\section*{Why does the full decay length enter the power of a TE slab mode?}

\textbf{Question.} A slab waveguide has a core of thickness $h$ between a substrate and a cover. For a bound TE mode whose core field has peak amplitude $E_0$, I have this formula for the power per unit width:
\begin{equation}
P=\frac{\beta E_0^2}{4\omega\mu_0}\,h_{\mathrm{eff}},\qquad
h_{\mathrm{eff}}=h+\frac{1}{\gamma_s}+\frac{1}{\gamma_c}.
\label{eq:claim}
\end{equation}
Here $\gamma_s$ and $\gamma_c$ are the decay constants of the field in substrate and cover. The squared field in the substrate falls as $e^{-2\gamma_s|x|}$ from a boundary value below $E_0^2$, so its integral is less than $E_0^2/(2\gamma_s)$. The formula nevertheless credits the substrate side with the full $E_0^2/(2\gamma_s)$. Where does the rest come from? And how large is $E_0$ when 1 W per micrometre of width travels in an 800 nm silicon nitride slab at a vacuum wavelength of 1550 nm?

\section*{Answer}

The rest comes from the core. The integral of the squared field over the core exceeds $E_0^2h/2$, and the excess on each side is exactly what the cladding integral lacks. The derivation below shows this term by term.

\subsection*{Premises and conventions}

The substrate fills $x<0$, the core $0<x<h$ and the cover $x>h$, with real refractive indices $n_s$, $n_f$ and $n_c$. The media are linear, isotropic, lossless and nonmagnetic, and the structure is uniform along $y$ and $z$. There are no surface currents.

The mode travels along $+z$ with real $\beta>0$. Physical fields are the real parts of complex fields with the factor $e^{i(\beta z-\omega t)}$. TE means that the electric field has the single component
\begin{equation}
E_y(x,z,t)=E(x)\,e^{i(\beta z-\omega t)} .
\end{equation}
Bound means that $\int_{-\infty}^{\infty}|E|^2\,dx$ is finite. The amplitude $E_0$ is a peak value in time, not an rms value. I write $k_0=\omega/c$ for the vacuum wavenumber.

\subsection*{Step 1: magnetic field and wave equation}

Faraday's law, $\nabla\times\mathbf E=i\omega\mu_0\mathbf H$, has the $x$ component $-i\beta E_y=i\omega\mu_0H_x$ and the $z$ component $\partial_xE_y=i\omega\mu_0H_z$. With the common exponential factor dropped,
\begin{equation}
H_x=-\frac{\beta}{\omega\mu_0}E,\qquad
H_z=-\frac{i}{\omega\mu_0}\frac{dE}{dx},\qquad H_y=0 .
\label{eq:H}
\end{equation}
The $y$ component of $\nabla\times\mathbf H=-i\omega\varepsilon_0n^2\mathbf E$ is $i\beta H_x-dH_z/dx=-i\omega\varepsilon_0n^2E$. Inserting \eqref{eq:H} and using $\varepsilon_0\mu_0=1/c^2$ gives, in each layer,
\begin{equation}
\frac{d^2E}{dx^2}+\left(k_0^2n^2-\beta^2\right)E=0 .
\label{eq:wave}
\end{equation}
Tangential fields are continuous at both interfaces. Continuity of $E_y$ makes $E$ continuous. Continuity of $H_z$ makes $dE/dx$ continuous, because $\mu_0$ is the same in all layers.

\subsection*{Step 2: shape of the bound mode}

In a cladding, a solution of \eqref{eq:wave} with $\beta^2\le k_0^2n^2$ is sinusoidal or linear in $x$. A nonzero solution of this kind is not square integrable. A zero solution would give $E=dE/dx=0$ at the interface, and hence $E=0$ everywhere. A bound mode therefore has real, positive decay constants
\begin{equation}
\gamma_s=\sqrt{\beta^2-k_0^2n_s^2},\qquad
\gamma_c=\sqrt{\beta^2-k_0^2n_c^2}.
\end{equation}

The substrate field is a constant times $e^{\gamma_sx}$. A shift of the time origin makes this constant real and positive. Equation \eqref{eq:wave} and the interface conditions have real coefficients, so $E(x)$ is then real everywhere.

Next, multiply \eqref{eq:wave} by $E$ and integrate over all $x$. One integration by parts leaves no boundary terms, since $E$ decays at infinity and $E$ and $dE/dx$ are continuous:
\begin{equation}
\int_{-\infty}^{\infty}\left(\frac{dE}{dx}\right)^2dx
=\int_{-\infty}^{\infty}\left(k_0^2n^2-\beta^2\right)E^2\,dx .
\end{equation}
The left side is positive. On the right, both claddings contribute negative amounts, so the core must contribute a positive one. Hence $\kappa=\sqrt{k_0^2n_f^2-\beta^2}$ is real and positive, and the core field is sinusoidal:
\begin{equation}
E(x)=E_0\cos(\kappa x-\varphi_s),\qquad 0\le x\le h .
\label{eq:core}
\end{equation}

At $x=0$ the ratio $(dE/dx)/E$ equals $\gamma_s$ on the substrate side and $\kappa\tan\varphi_s$ on the core side. At $x=h$ it equals $-\gamma_c$ on the cover side and $-\kappa\tan(\kappa h-\varphi_s)$ on the core side. Define two angles between $0$ and $\pi/2$ by
\begin{equation}
\tan\varphi_s=\frac{\gamma_s}{\kappa},\qquad
\tan\varphi_c=\frac{\gamma_c}{\kappa}.
\label{eq:angles}
\end{equation}
Since $E(0)>0$ and $\cos\varphi_s>0$, this choice makes $E_0$ positive. The condition at $x=h$ becomes
\begin{equation}
\kappa h=\varphi_s+\varphi_c+m\pi,\qquad m=0,1,2,\dots
\label{eq:disp}
\end{equation}
Negative $m$ is excluded because $\varphi_s+\varphi_c<\pi$ and $\kappa h>0$.

The phase $\kappa x-\varphi_s$ runs from $-\varphi_s$ to $\varphi_c+m\pi$ across the core and passes through zero at $x=\varphi_s/\kappa$. The field therefore reaches $E_0$ inside the core, so the cosine amplitude is the peak amplitude. Continuity of $E$ fixes the outer fields:
\begin{equation}
E(x)=
\begin{cases}
E_0\cos\varphi_s\,e^{\gamma_sx}, & x<0,\\
(-1)^mE_0\cos\varphi_c\,e^{-\gamma_c(x-h)}, & x>h.
\end{cases}
\label{eq:clad}
\end{equation}

\subsection*{Step 3: from the field to the power}

The time-averaged Poynting vector is $\tfrac12\mathrm{Re}(\mathbf E\times\mathbf H^*)$. Its $z$ component is $-\tfrac12\mathrm{Re}(E_yH_x^*)$, and with \eqref{eq:H}
\begin{equation}
S_z(x)=\frac{\beta}{2\omega\mu_0}E(x)^2 .
\label{eq:S}
\end{equation}
Its $x$ component is $\tfrac12\mathrm{Re}(E_yH_z^*)$. This vanishes because $E$ is real and $H_z$ is imaginary, so no net power crosses the interfaces. The power per unit width along $y$ is
\begin{equation}
P=\int_{-\infty}^{\infty}S_z\,dx=\frac{\beta}{2\omega\mu_0}\int_{-\infty}^{\infty}E^2\,dx .
\label{eq:P}
\end{equation}

\subsection*{Step 4: the three integrals}

The claddings follow from \eqref{eq:clad}:
\begin{equation}
\int_{-\infty}^{0}E^2dx=E_0^2\,\frac{\cos^2\varphi_s}{2\gamma_s},\qquad
\int_{h}^{\infty}E^2dx=E_0^2\,\frac{\cos^2\varphi_c}{2\gamma_c}.
\label{eq:cladint}
\end{equation}
These are the reduced contributions that the question expects.

For the core, use $\cos^2\theta=\tfrac12(1+\cos2\theta)$ in \eqref{eq:core}:
\begin{equation}
\int_0^hE^2dx=E_0^2\left[\frac h2+\frac{\sin2(\kappa h-\varphi_s)+\sin2\varphi_s}{4\kappa}\right].
\end{equation}
By \eqref{eq:disp}, $2(\kappa h-\varphi_s)=2\varphi_c+2m\pi$, so the first sine equals $\sin2\varphi_c$. For either interface $j=s,c$, \eqref{eq:angles} gives $\cos\varphi_j/\kappa=\sin\varphi_j/\gamma_j$, and therefore
\begin{equation}
\frac{\sin2\varphi_j}{4\kappa}=\frac{\sin\varphi_j\cos\varphi_j}{2\kappa}
=\frac{\sin^2\varphi_j}{2\gamma_j}.
\end{equation}
The core integral is thus
\begin{equation}
\int_0^hE^2dx=E_0^2\left[\frac h2+\frac{\sin^2\varphi_s}{2\gamma_s}+\frac{\sin^2\varphi_c}{2\gamma_c}\right].
\label{eq:coreint}
\end{equation}

Now add \eqref{eq:cladint} and \eqref{eq:coreint}. At each interface $\cos^2\varphi_j$ from the cladding meets $\sin^2\varphi_j$ from the core, and the two sum to one:
\begin{equation}
\int_{-\infty}^{\infty}E^2dx=\frac{E_0^2}{2}\left(h+\frac1{\gamma_s}+\frac1{\gamma_c}\right)
=\frac{E_0^2h_{\mathrm{eff}}}{2}.
\end{equation}
With \eqref{eq:P} this is
\begin{equation}
\boxed{P=\frac{\beta E_0^2h_{\mathrm{eff}}}{4\omega\mu_0}}
\label{eq:result}
\end{equation}
which is \eqref{eq:claim}, for every mode order $m$ that satisfies \eqref{eq:disp}.

Two consequences follow. By \eqref{eq:S}, the largest intensity is $S_{\max}=\beta E_0^2/(2\omega\mu_0)$, so
\begin{equation}
S_{\max}=\frac{2P}{h_{\mathrm{eff}}}.
\label{eq:Smax}
\end{equation}
The fraction of the power that travels in the core is the ratio of \eqref{eq:coreint} to the full integral:
\begin{equation}
\Gamma=\frac{1}{h_{\mathrm{eff}}}\left(h+\frac{\sin^2\varphi_s}{\gamma_s}+\frac{\sin^2\varphi_c}{\gamma_c}\right).
\label{eq:Gamma}
\end{equation}
It is larger than $h/h_{\mathrm{eff}}$, because part of each decay length in $h_{\mathrm{eff}}$ stands for power inside the core.

\subsection*{Numerical illustration}

Take a model of the nitride slab with assumed indices $n_f=$ 2.0 for the core, $n_s=$ 1.45 for the substrate and $n_c=$ 1.0 for the cover. The thickness is 800 nm, the vacuum wavelength is 1550 nm, and the $m=0$ mode carries all of the 1 W per micrometre.

Set $u=\kappa h$ and $V_j=k_0h\sqrt{n_f^2-n_j^2}$. Since $\kappa^2+\gamma_j^2=k_0^2(n_f^2-n_j^2)$, \eqref{eq:angles} gives $\cos\varphi_j=u/V_j$, and \eqref{eq:disp} with $m=0$ reads
\begin{equation}
u=\arccos\frac{u}{V_s}+\arccos\frac{u}{V_c}.
\end{equation}
Here $V_s=$ 4.47 and $V_c=$ 5.62. As $u$ grows from $0$ to $V_s$, the left side rises and the right side falls. The right side is larger at $u=0$ and smaller at $u=V_s$, so there is one root, $u=$ 2.217.

From it follow:
\begin{itemize}
\item the effective index $\beta/k_0=$ 1.880;
\item the decay lengths $1/\gamma_s=$ 206 nm and $1/\gamma_c=$ 155 nm;
\item the effective thickness $h_{\mathrm{eff}}=$ 1161 nm.
\end{itemize}

Solving \eqref{eq:result} for the field gives
\begin{equation}
E_0=\sqrt{\frac{4\omega\mu_0P}{\beta h_{\mathrm{eff}}}} ,
\end{equation}
which is 26.3 V per micrometre in this model. By \eqref{eq:Smax} the largest intensity is 1.72 W per square micrometre, and by \eqref{eq:Gamma} the core carries a fraction 0.935 of the power, compared with $h/h_{\mathrm{eff}}=$ 0.689.

Where does the power credited to the full decay lengths actually travel? For the $m=0$ mode of the 800 nm slab at a vacuum wavelength of 1550 nm, with $n_f=$ 2.0, $n_s=$ 1.45 and $n_c=$ 1.0, the plot compares $E^2/E_0^2$ with a block of height $1/2$ that reaches one decay length into each cladding and has the same area. The mode rises well above the block in the middle of the core and lies below it in the claddings next to the interfaces.

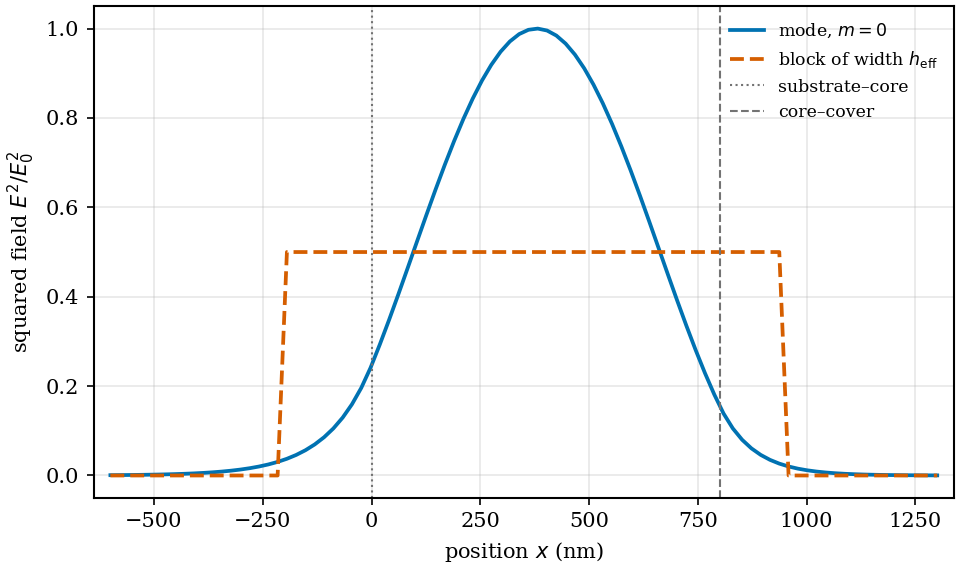

